\section*{Masking of an intrinsic isotope effect in a multistep mechanism}

\subsection*{Premises and conventions}

A reactant $\mathrm{A}=\mathrm{X}_0$ is converted into a product $\mathrm{P}=\mathrm{X}_n$ through $n\ge 2$ steps in series,
\begin{equation}
\mathrm{X}_0 \underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}} \mathrm{X}_1 \underset{k_{-2}}{\overset{k_2}{\rightleftharpoons}} \cdots \rightleftharpoons \mathrm{X}_{n-1} \xrightarrow{k_n} \mathrm{X}_n ,
\label{eq:chain}
\end{equation}
and $x_i$ is the concentration of $\mathrm{X}_i$. The solution rests on four premises.

\begin{enumerate}
\item[P1.] Each step is first order in the member of the chain that it consumes. The temperature and the concentrations of catalysts and reagents are constant. These concentrations are absorbed into the rate constants, which are positive and have the dimension of inverse time.
\item[P2.] The chain has no branches, and its last step is irreversible.
\item[P3.] The intermediates are in a steady state: each is removed as fast as it is formed.
\item[P4.] The light and the heavy species react in separate runs, by the same chain, at the same temperature and the same concentrations of catalysts and reagents. In each run a reverse step restores the isotopic species that the forward step consumed.
\end{enumerate}

The observed rate constant is $k=v/x_0$, where $v$ is the rate of formation of P. The equilibrium constant of a reversible step is $K_i=k_i/k_{-i}$. An asterisk marks the heavy species, and a rate or equilibrium constant without one belongs to the light species. Kinetic and equilibrium isotope effects are ratios of light to heavy:
\begin{equation}
\mathrm{KIE}_{\mathrm{obs}}=\frac{k}{k^*},\qquad
\mathrm{KIE}_{\pm i}=\frac{k_{\pm i}}{k_{\pm i}^*},\qquad
\mathrm{EIE}_i=\frac{K_i}{K_i^*}=\frac{\mathrm{KIE}_i}{\mathrm{KIE}_{-i}} .
\label{eq:defs}
\end{equation}
The ratio $\mathrm{KIE}_i$ is the intrinsic effect of step $i$. An effect is normal if it exceeds 1 and inverse if it is below 1. A step is insensitive if the substitution changes none of its rate constants, and sensitive otherwise.

\subsection*{(a) Two steps, the second sensitive}

\textit{Find the observed effect for $\mathrm{A}\rightleftharpoons\mathrm{X}_1\to\mathrm{P}$ when step 1 is insensitive.}

By P1 and P3 the intermediate obeys
\begin{equation}
\frac{dx_1}{dt}=k_1x_0-(k_{-1}+k_2)\,x_1=0 ,
\end{equation}
so that $x_1=k_1x_0/(k_{-1}+k_2)$. By P2 the rate is $v=k_2x_1$, and therefore
\begin{equation}
k=\frac{k_1k_2}{k_{-1}+k_2}=k_1\,\frac{C}{1+C},\qquad C=\frac{k_2}{k_{-1}} .
\label{eq:two}
\end{equation}
The commitment $C$ is the ratio of the rate at which the light intermediate goes on to the rate at which it returns.

By P4 the heavy species obeys the same rate law, with $k_1^*=k_1$, $k_{-1}^*=k_{-1}$ and $k_2^*=k_2/\mathrm{KIE}_2$. The factor $k_1$ cancels in the ratio of the two rate constants. Dividing the numerator and the denominator of the remaining fraction by $k_{-1}$ gives
\begin{equation}
\frac{k}{k^*}=\frac{k_2}{k_2^*}\,\frac{k_{-1}+k_2^*}{k_{-1}+k_2}
=\mathrm{KIE}_2\,\frac{1+C/\mathrm{KIE}_2}{1+C},
\end{equation}
that is,
\begin{equation}
\boxed{\mathrm{KIE}_{\mathrm{obs}}=\frac{\mathrm{KIE}_2+C}{1+C}}
\label{eq:mask}
\end{equation}
Subtracting 1 from both sides displays the masking:
\begin{equation}
\mathrm{KIE}_{\mathrm{obs}}-1=\frac{\mathrm{KIE}_2-1}{1+C} .
\label{eq:excess}
\end{equation}
The departure from unity keeps its sign and is divided by $1+C$, for a normal and an inverse effect alike. As $C\to0$, step 1 reaches equilibrium, $k$ approaches $K_1k_2$, and the intrinsic effect appears in full. At $C=1$ the departure is halved. As $C\to\infty$, the intermediate goes on to product whichever isotope it carries, $k$ approaches $k_1$, and the observed effect tends to 1.

Solving Eq.~\eqref{eq:mask} for the intrinsic effect gives
\begin{equation}
\mathrm{KIE}_2=\mathrm{KIE}_{\mathrm{obs}}+C\,(\mathrm{KIE}_{\mathrm{obs}}-1).
\end{equation}
When $C$ is unknown, a normal observed effect is thus a lower bound on the intrinsic effect in this mechanism, and an observed effect close to 1 does not show that step 2 is insensitive.

\subsection*{(b) The rate constant of a chain of any length}

\textit{Show that $1/k$ is a sum with one term for each step.}

The rate of change of an intermediate is the net flux of the step that forms it minus the net flux of the step that removes it. By P3 all these fluxes are equal, and by P2 their common value is $v$:
\begin{equation}
v=k_ix_{i-1}-k_{-i}x_i\quad(1\le i<n),\qquad v=k_nx_{n-1}.
\label{eq:flux}
\end{equation}
Define
\begin{equation}
Q_0=1,\qquad Q_i=K_1K_2\cdots K_i,\qquad \kappa_i=Q_{i-1}k_i .
\label{eq:kappa}
\end{equation}
Here $Q_i$ is the value that $x_i/x_0$ would have if steps 1 to $i$ were at equilibrium. Hence $\kappa_ix_0$ is the forward rate that step $i$ would have if all earlier steps were at equilibrium.

Divide the $i$th of Eqs.~\eqref{eq:flux} by $\kappa_i$. Since $k_{-i}/(Q_{i-1}k_i)=1/Q_i$, the result is
\begin{equation}
\frac{v}{\kappa_i}=\frac{x_{i-1}}{Q_{i-1}}-\frac{x_i}{Q_i}\quad(1\le i<n),\qquad
\frac{v}{\kappa_n}=\frac{x_{n-1}}{Q_{n-1}} .
\label{eq:tele}
\end{equation}
When these $n$ equations are added, each intermediate occurs once with each sign and cancels, which leaves $x_0$ on the right. Division by $v$ gives
\begin{equation}
\boxed{\frac{1}{k}=\sum_{i=1}^{n}\frac{1}{\kappa_i}}
\label{eq:sum}
\end{equation}
The share of step $i$ in $1/k$ for the light species is its weight,
\begin{equation}
w_i=\frac{1/\kappa_i}{1/k}=\frac{k}{\kappa_i},\qquad 0<w_i<1,\qquad \sum_{i=1}^n w_i=1 .
\label{eq:w}
\end{equation}
Adding the first $i$ of Eqs.~\eqref{eq:tele} and using $v=kx_0$ gives the concentration of each intermediate:
\begin{equation}
\frac{x_i}{x_0}=Q_i\Bigl(1-\sum_{j=1}^{i}w_j\Bigr).
\label{eq:conc}
\end{equation}

The weights also measure how strongly each step controls the rate. Multiply the rate constants of step $i$, forward and reverse, by a common factor $z$. No equilibrium constant changes, so $\kappa_i$ becomes $z\kappa_i$ and the other terms of Eq.~\eqref{eq:sum} stay as they were. Differentiation gives
\begin{equation}
\left.\frac{\partial\ln k}{\partial\ln z}\right|_{z=1}
=-k\left.\frac{\partial}{\partial z}\frac{1}{z\kappa_i}\right|_{z=1}=w_i .
\label{eq:control}
\end{equation}

\subsection*{(c) The observed effect as a weighted average}

\textit{Find the observed effect when any of the steps may be sensitive, and interpret its terms.}

By P4, Eq.~\eqref{eq:sum} holds for the heavy species with $\kappa_i^*$ in place of $\kappa_i$. Multiply that equation by the light rate constant $k$ and insert $\kappa_i/\kappa_i$ in each term:
\begin{equation}
\frac{k}{k^*}=\sum_{i=1}^n\frac{k}{\kappa_i^*}=\sum_{i=1}^n\frac{k}{\kappa_i}\,\frac{\kappa_i}{\kappa_i^*} .
\end{equation}
The first factor in each term is $w_i$. The second, called $E_i$, follows from Eqs.~\eqref{eq:defs} and \eqref{eq:kappa}, with an empty product equal to 1:
\begin{equation}
\boxed{\mathrm{KIE}_{\mathrm{obs}}=\sum_{i=1}^n w_iE_i},\qquad
E_i=\frac{\kappa_i}{\kappa_i^*}=\mathrm{KIE}_i\prod_{j=1}^{i-1}\mathrm{EIE}_j .
\label{eq:avg}
\end{equation}
The weights are positive and sum to 1, so the observed effect lies between the smallest and the largest $E_i$. The arithmetic mean requires the weights of the light species. Exchanging the roles of the two species in the same argument gives a harmonic mean with the heavy weights $w_i^*=k^*/\kappa_i^*$:
\begin{equation}
\frac{1}{\mathrm{KIE}_{\mathrm{obs}}}=\sum_{i=1}^n\frac{w_i^*}{E_i} .
\end{equation}

To interpret $E_i$, let transition-state theory with unit transmission coefficient hold for each step in both directions. Let $G_i$ be the molar Gibbs energy of $\mathrm{X}_i$ and $G_i^\ddagger$ that of transition state $i$, each including the free catalysts and reagents at their fixed concentrations. With the Boltzmann constant $k_{\mathrm B}$, the Planck constant $h$, the gas constant $R$ and the temperature $T$,
\begin{equation}
k_i=\frac{k_{\mathrm B}T}{h}\,e^{-(G_i^\ddagger-G_{i-1})/RT},\qquad
k_{-i}=\frac{k_{\mathrm B}T}{h}\,e^{-(G_i^\ddagger-G_i)/RT}.
\end{equation}
Their ratio is $K_i=e^{-(G_i-G_{i-1})/RT}$, so $Q_{i-1}=e^{-(G_{i-1}-G_0)/RT}$. The Gibbs energy of the intermediate cancels in the product $Q_{i-1}k_i$. With $\Delta_i=G_i^\ddagger-G_0$,
\begin{equation}
\kappa_i=\frac{k_{\mathrm B}T}{h}\,e^{-\Delta_i/RT},\qquad
w_i=\frac{e^{\Delta_i/RT}}{\sum_j e^{\Delta_j/RT}},\qquad
E_i=e^{(\Delta_i^*-\Delta_i)/RT}.
\end{equation}
Thus $E_i$ is the isotope effect of transition state $i$ relative to the reactant A, and the transition state highest in Gibbs energy has the largest weight. The Gibbs energies of the intermediates enter neither the weights nor the effects that are averaged.

\subsection*{(d) One sensitive step inside a chain}

\textit{Specialise the average to a chain in which step $m$ is sensitive and all other steps are insensitive.}

Equation~\eqref{eq:avg} gives $E_i=1$ for $i<m$, $E_m=\mathrm{KIE}_m$, and $E_i=\mathrm{EIE}_m$ for $i>m$. A later transition state carries an isotope effect although its own step is insensitive, because it is reached through the sensitive equilibrium. Define the forward and reverse commitments of the light species, with an empty sum equal to zero:
\begin{equation}
C_{\mathrm f}=\sum_{i<m}\frac{\kappa_m}{\kappa_i},\qquad
C_{\mathrm r}=\sum_{i>m}\frac{\kappa_m}{\kappa_i} .
\label{eq:commit}
\end{equation}
Equation~\eqref{eq:sum} becomes
\begin{equation}
k=\frac{\kappa_m}{1+C_{\mathrm f}+C_{\mathrm r}} .
\label{eq:km}
\end{equation}
The total weights of the earlier steps, of step $m$ and of the later steps are therefore in the ratio $C_{\mathrm f}:1:C_{\mathrm r}$, and the average is
\begin{equation}
\boxed{\mathrm{KIE}_{\mathrm{obs}}=\frac{\mathrm{KIE}_m+C_{\mathrm f}+\mathrm{EIE}_m\,C_{\mathrm r}}{1+C_{\mathrm f}+C_{\mathrm r}}}
\label{eq:full}
\end{equation}
A growing forward commitment drives the observed effect towards 1, and a growing reverse commitment drives it towards $\mathrm{EIE}_m$. For $n=m=2$ there is no later step, and $C_{\mathrm f}=K_1k_2/k_1=k_2/k_{-1}=C$, which recovers Eq.~\eqref{eq:mask}.

\subsection*{(e) A bound that does not use the steady state}

\textit{Drop P3 and compare $1/k$, as given by Eq.~\eqref{eq:sum}, with the mean time needed to form the product.}

Start with pure A at concentration $x_0(0)$. By P1 and P2 all of it ends as P. The net flux of step $i$ is the rate of increase of $x_i+\dots+x_n$, so its integral over all time is $x_0(0)$. Define
\begin{equation}
\theta_i=\frac{1}{x_0(0)}\int_0^\infty x_i\,dt\qquad(0\le i<n).
\end{equation}
Integrating the flux of each step then gives
\begin{equation}
1=k_i\theta_{i-1}-k_{-i}\theta_i\quad(1\le i<n),\qquad 1=k_n\theta_{n-1}.
\end{equation}
These are Eqs.~\eqref{eq:flux} with $v$ replaced by 1 and $x_i$ by $\theta_i$. Hence $\theta_0=1/k$, and $\theta_i/\theta_0$ equals the right side of Eq.~\eqref{eq:conc}, which lies between 0 and $Q_i$.

The mean reaction time $\tau$ is the time integral of the fraction not yet converted into P, so it is the sum of the $\theta_i$. It follows that
\begin{equation}
1<k\tau<1+\eta,\qquad \eta=\sum_{i=1}^{n-1}Q_i .
\end{equation}
The same inequalities hold for the heavy species. Since $\tau^*/\tau=(k/k^*)(k^*\tau^*)/(k\tau)$,
\begin{equation}
\frac{\mathrm{KIE}_{\mathrm{obs}}}{1+\eta}<\frac{\tau^*}{\tau}<(1+\eta^*)\,\mathrm{KIE}_{\mathrm{obs}} .
\label{eq:bound}
\end{equation}
The ratio of mean reaction times therefore differs from the steady-state effect by a fraction smaller than the larger of $\eta$ and $\eta^*$.

\subsection*{(f) Iodination of acetone}

\textit{Find how the observed effect depends on the iodine concentration in a three-step model of the acid-catalysed reaction.}

The model consists of protonation of the carbonyl oxygen, loss of a proton from carbon to give the enol, and irreversible capture of the enol by iodine:
\begin{align}
\mathrm{(CH_3)_2CO+H^+}&\rightleftharpoons\mathrm{(CH_3)_2COH^+},\\
\mathrm{(CH_3)_2COH^+}&\rightleftharpoons\mathrm{CH_2{=}C(OH)CH_3+H^+},\\
\mathrm{CH_2{=}C(OH)CH_3+I_2}&\longrightarrow\mathrm{CH_2ICOCH_3+H^++I^-}.
\end{align}
The concentrations $c_{\mathrm H}$ of hydrogen ions and $c$ of free iodine are held constant. In terms of second-order constants $b_1$, $b_{-2}$ and $b_3$, premise P1 is met with
\begin{equation}
k_1=b_1c_{\mathrm H},\qquad k_{-2}=b_{-2}c_{\mathrm H},\qquad k_3=b_3c .
\end{equation}
The constant $k_2$ includes all six equivalent methyl hydrogens, and the solvent that accepts a proton is absorbed into $k_{-1}$ and $k_2$. In the heavy run every hydrogen of the ketone, the acid and the solvent is replaced by deuterium. The reverse of step 2 then returns a deuteron to carbon, as P4 requires. The model takes step 2, which breaks the bond from carbon to hydrogen, as sensitive, and steps 1 and 3 as insensitive.

With $n=3$ and $m=2$, Eq.~\eqref{eq:commit} gives
\begin{equation}
C_{\mathrm f}=\frac{\kappa_2}{\kappa_1}=\frac{k_2}{k_{-1}},\qquad
C_{\mathrm r}=\frac{\kappa_2}{\kappa_3}=\frac{k_{-2}}{k_3}=\frac{b_{-2}c_{\mathrm H}}{b_3c}.
\label{eq:CfCr}
\end{equation}
Substitute these in Eq.~\eqref{eq:km} and multiply its numerator and denominator by $c/(1+C_{\mathrm f})$:
\begin{equation}
k=k_\infty\frac{c}{c+c_{1/2}},\qquad
k_\infty=\frac{K_1k_2}{1+C_{\mathrm f}},\qquad
c_{1/2}=\frac{b_{-2}c_{\mathrm H}}{b_3(1+C_{\mathrm f})} .
\label{eq:sat}
\end{equation}
A change of $c$ scales the rate constant of step 3 and no other. By Eq.~\eqref{eq:control}, the order of the light reaction in iodine is therefore the weight of that step:
\begin{equation}
\frac{\partial\ln k}{\partial\ln c}=w_3=\frac{C_{\mathrm r}}{1+C_{\mathrm f}+C_{\mathrm r}}=\frac{c_{1/2}}{c+c_{1/2}} .
\label{eq:order}
\end{equation}
Steps 1 and 2 together have the weight $1-w_3=(1+C_{\mathrm f})/(1+C_{\mathrm f}+C_{\mathrm r})$. Collecting their terms in Eq.~\eqref{eq:full} gives
\begin{equation}
\boxed{\mathrm{KIE}_{\mathrm{obs}}=(1-w_3)\,\mathrm{KIE}_\infty+w_3\,\mathrm{EIE}_2},\qquad
\mathrm{KIE}_\infty=\frac{\mathrm{KIE}_2+C_{\mathrm f}}{1+C_{\mathrm f}} .
\label{eq:line}
\end{equation}
The observed effect is a linear function of the order in iodine. For $c\ll c_{1/2}$ the order tends to 1 and the effect to $\mathrm{EIE}_2$. For $c\gg c_{1/2}$ the order tends to 0 and the effect to $\mathrm{KIE}_\infty$, which has the form of Eq.~\eqref{eq:mask}. Raising the iodine concentration thus removes the masking by the later step and leaves the masking by the earlier one.

By Eq.~\eqref{eq:line} the shortfall $\mathrm{KIE}_\infty-\mathrm{KIE}_{\mathrm{obs}}$ equals $w_3(\mathrm{KIE}_\infty-\mathrm{EIE}_2)$. Set it equal to $\delta\,\mathrm{KIE}_\infty$, with $0<\delta<1-\mathrm{EIE}_2/\mathrm{KIE}_\infty$, and use Eq.~\eqref{eq:order}. The relative shortfall is below $\delta$ when $c$ exceeds
\begin{equation}
c_\delta=c_{1/2}\left(\frac{\mathrm{KIE}_\infty-\mathrm{EIE}_2}{\delta\,\mathrm{KIE}_\infty}-1\right).
\label{eq:cdelta}
\end{equation}

The role of P4 is shown by letting the heavy ketone react in the light medium instead. The reverse of step 2 then delivers a proton and forms a different isotopic species. Take the limit $C_{\mathrm f}\to0$, in which step 1 is at equilibrium, and use initial rates, before exchange has altered the composition of the ketone. Assume that the deuterium remaining in the enol leaves $k_{-2}$ and $k_3$ unchanged. The enol is formed at the rate $K_1k_2x_0$ or $K_1k_2^*x_0$, and in both runs the fraction $p=k_3/(k_{-2}+k_3)$ of it is captured. Then
\begin{equation}
\frac{k}{k^*}=\frac{K_1k_2\,p}{K_1k_2^*\,p}=\mathrm{KIE}_2
\end{equation}
at every iodine concentration. Under P4 the heavy enol has its own captured fraction $p^*=k_3/(k_{-2}^*+k_3)$, and the same limit gives
\begin{equation}
\mathrm{KIE}_{\mathrm{obs}}=\mathrm{KIE}_2\,\frac{p}{p^*}.
\label{eq:capture}
\end{equation}
In this limit the dependence on iodine therefore arises from the isotope effect on the return step.

\subsection*{(g) Numerical illustration}

\textit{Evaluate the model of part (f), under P4, at $c_{\mathrm H}=0.1\ \mathrm{mol\,L^{-1}}$ for the iodine concentrations in the table below.}

The following rate constants and intrinsic effects are assumed round parameters, so the results are those of the model:
\begin{align*}
b_1&=1 \times 10^{5}\ \mathrm{L\,mol^{-1}\,s^{-1}}, & k_{-1}&=1 \times 10^{10}\ \mathrm{s^{-1}},\\
k_2&=3\ \mathrm{s^{-1}}, & b_{-2}&=5000\ \mathrm{L\,mol^{-1}\,s^{-1}},\\
b_3&=5 \times 10^{9}\ \mathrm{L\,mol^{-1}\,s^{-1}}, & \mathrm{KIE}_2&=7,\quad \mathrm{KIE}_{-2}=5.
\end{align*}
They give $\mathrm{EIE}_2=1.40$ and $\eta=Q_1+Q_2=1.0 \times 10^{-6}$, and $\eta^*$ is smaller than $\eta$. By Eq.~\eqref{eq:bound}, the steady-state effects below agree with the ratios of mean reaction times to within the fraction $\eta$.

The forward commitment is $C_{\mathrm f}=3.0 \times 10^{-10}$, so $\mathrm{KIE}_\infty=7$ equals the intrinsic effect to the figures shown. Equation~\eqref{eq:sat} gives $k_\infty=3.00 \times 10^{-6}\ \mathrm{s^{-1}}$ and $c_{1/2}=1.00 \times 10^{-7}\ \mathrm{mol\,L^{-1}}$ for the light run. With the heavy constants it gives $k_\infty^*=4.29 \times 10^{-7}\ \mathrm{s^{-1}}$ and $c_{1/2}^*=2.00 \times 10^{-8}\ \mathrm{mol\,L^{-1}}$. In the table, $C_{\mathrm r}$ comes from Eq.~\eqref{eq:CfCr}, $w_3$ from Eq.~\eqref{eq:order}, the rate constants from Eq.~\eqref{eq:sat} and the observed effect from Eq.~\eqref{eq:line}. The last column agrees with the ratio $k/k^*$ in each row.

\begin{center}
\begin{tabular}{cccccc}
\hline
$c/(\mathrm{mol\,L^{-1}})$ & $C_{\mathrm r}$ & $w_3$ & $k/\mathrm{s^{-1}}$ & $k^*/\mathrm{s^{-1}}$ & $\mathrm{KIE}_{\mathrm{obs}}$\\
\hline
$1 \times 10^{-9}$ & $100$ & $0.990$ & $2.97 \times 10^{-8}$ & $2.04 \times 10^{-8}$ & $1.46$\\
$1 \times 10^{-8}$ & $10$ & $0.909$ & $2.73 \times 10^{-7}$ & $1.43 \times 10^{-7}$ & $1.91$\\
$1 \times 10^{-7}$ & $1$ & $0.500$ & $1.50 \times 10^{-6}$ & $3.57 \times 10^{-7}$ & $4.20$\\
$1 \times 10^{-6}$ & $0.100$ & $0.0909$ & $2.73 \times 10^{-6}$ & $4.20 \times 10^{-7}$ & $6.49$\\
$1 \times 10^{-5}$ & $0.0100$ & $0.00990$ & $2.97 \times 10^{-6}$ & $4.28 \times 10^{-7}$ & $6.94$\\
\hline
\end{tabular}
\end{center}

In the first row $k_3=5.0\ \mathrm{s^{-1}}$ exceeds $k_2$, yet step 3 has the weight $0.990$. The step that dominates the average is the one with the smallest $\kappa_i$, which need not be the one with the smallest forward rate constant.

In the middle row transition states 2 and 3 have equal weights, and the observed effect lies midway between $\mathrm{KIE}_2$ and $\mathrm{EIE}_2$. The captured fractions there are $p=0.500$ and $p^*=0.833$, and Eq.~\eqref{eq:capture} gives $4.20$, in agreement with the table. The heavy enol forms more slowly, but it also returns more slowly, so a larger fraction of it is iodinated.

For $\delta=0.05$, Eq.~\eqref{eq:cdelta} gives $c_\delta=1.5 \times 10^{-6}\ \mathrm{mol\,L^{-1}}$, above which the observed effect is within that fraction of its limit. Across the table the observed effect rises from $1.46$ to $6.94$ as the order in iodine falls from $0.990$ to $0.00990$, while the intrinsic effect of step 2 is $7$ throughout.

How much iodine does it take to unmask the intrinsic effect? The figure shows $\mathrm{KIE}_{\mathrm{obs}}$ from Eq.~\eqref{eq:line} against $c$ on a logarithmic axis, at $c_{\mathrm H}=0.1\ \mathrm{mol\,L^{-1}}$ and with the assumed constants, and marks the rows of the table as points. The curve starts near $\mathrm{EIE}_2=1.40$, is halfway to $\mathrm{KIE}_\infty\approx\mathrm{KIE}_2=7$ at $c_{1/2}$, and comes within the fraction $\delta=0.05$ of that limit only at $c_\delta$, which is 15 times $c_{1/2}$.

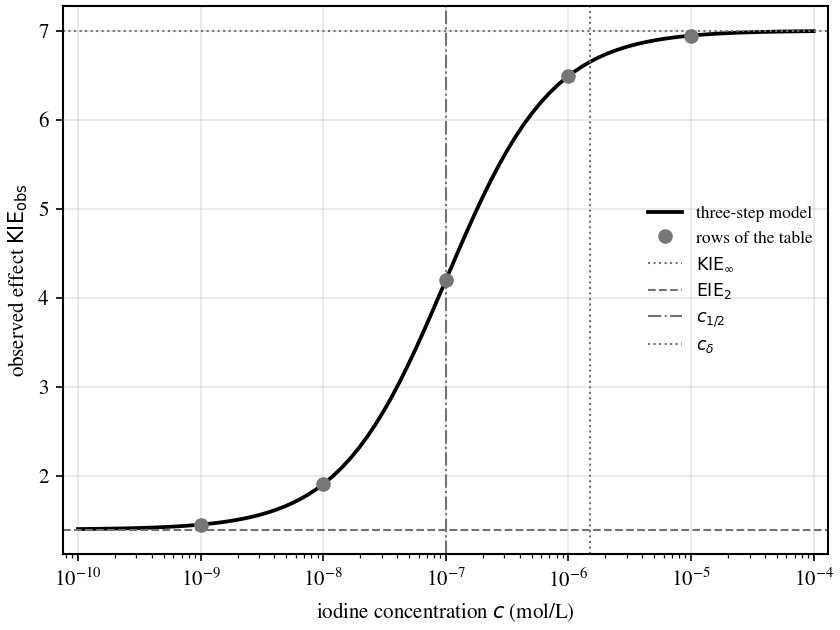

